A single electron doesn't repel itself. In density functional theory, its density still acquires a Coulomb self-repulsion, and exact exchange cancels it to the last digit. The local spin-density approximation, LSDA, estimates exchange by adding up $n^{4/3}$ over space, where $n$ is the density. It knows how much volume has each density, but not where that volume lies. To see what this costs, we take a made-up one-electron density, a round Gaussian, and cut ripples into it. Correlation is left out throughout.

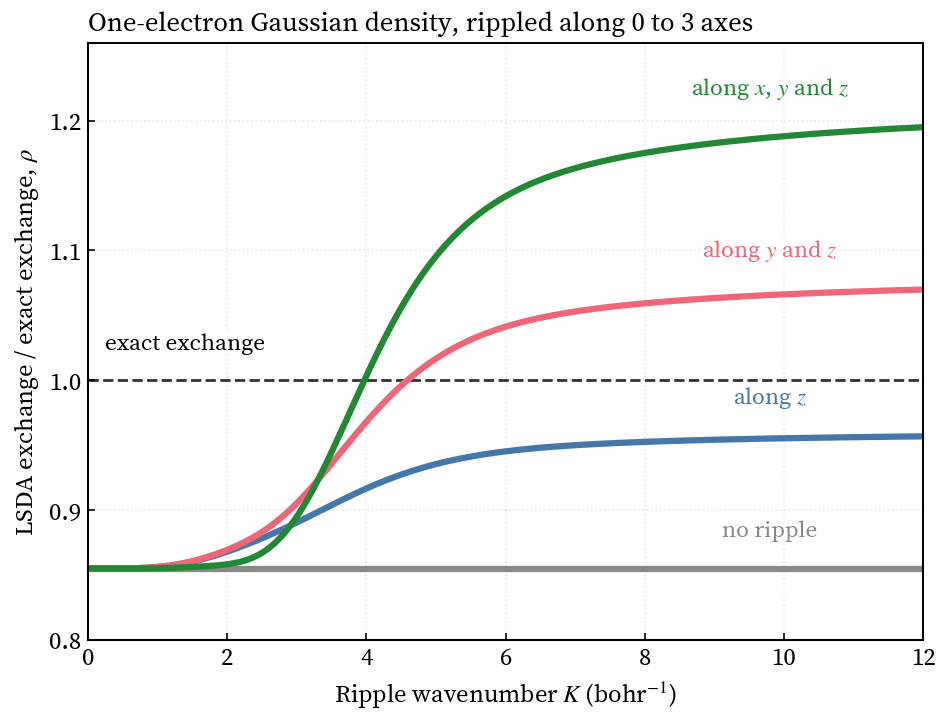

Start with the grey line, the plain Gaussian. The vertical axis is LSDA exchange divided by exact exchange, so the distance up to the dashed line is the missing part: about 15%.

Now the blue curve. I multiply the density by $1+\cos Kz$ and renormalise it, so that it still holds one electron. Moving right makes the ripple finer. Look at the far right, where the curve has almost levelled off. Seen from a distance, closely spaced crests and troughs blur together, so the Coulomb energy is nearly that of the smooth Gaussian again. Exact exchange follows it.

LSDA doesn't blur anything. Suppose half the volume had twice the density and the other half had none. The average of $n^{4/3}$ would grow by $\tfrac12\cdot 2^{4/3}\approx1.26$. A cosine is gentler, and its factor is 1.12. LSDA exchange is strengthened by that factor, while exact exchange hardly notices the ripple.

The pink and green curves add the same ripple along a second and a third axis. Stay at the right edge and read the four heights. Divide each by the one below it: blue by grey, pink by blue, green by pink. You get nearly the same number three times, and it is the factor we just met. That's why the gaps widen as you go up: each axis multiplies, it doesn't add.

So far, more ripples have meant a higher ratio. Now come over to the left, to $K=2$, and find the green curve. With ripples along all three axes, it has barely left the grey line, while blue and pink have already lifted off.

Here the ripple is so long that its first zeros lie out in the thin tail of the Gaussian. In the middle, where most of the charge is, it acts as a squeeze: near its crest, $1+\cos Kz\approx 2e^{-K^2z^2/4}$, and a Gaussian times a Gaussian is a narrower Gaussian. Squeeze along one axis and you get a pancake; along two, a cigar. Either shape holds its charge less compactly than a ball with the same density values. The Coulomb energy is therefore lower than the ball's, LSDA can't tell the difference, and the ratio rises.

Squeeze equally along all three axes and you simply get a smaller ball. Shrinking a density scales both exchange energies by the same factor, so their ratio stays put. The green curve waits until the zeros move in and cut into the bulk of the charge. Then it climbs through the other two.

That gives us two ways to raise the ratio: change the overall shape, or carve fine structure into it. Both work through the same blindness. LSDA takes stock of the density values, while the Coulomb energy also depends on their arrangement.

Finally, follow green up to the dashed line. At that crossing, LSDA exchange energy is exactly right for this density. Now go straight down to pink and blue at the same $K$: both are still too low. Go right along green instead, and LSDA soon gives too much exchange. The formula hasn't improved at the crossing. An underestimate inherited from the smooth Gaussian has been cancelled by an overestimate from the ripples.

Keep that crossing in mind when someone shows you a local functional that gets one energy right. Change the arrangement of the density a little, and see whether the agreement survives.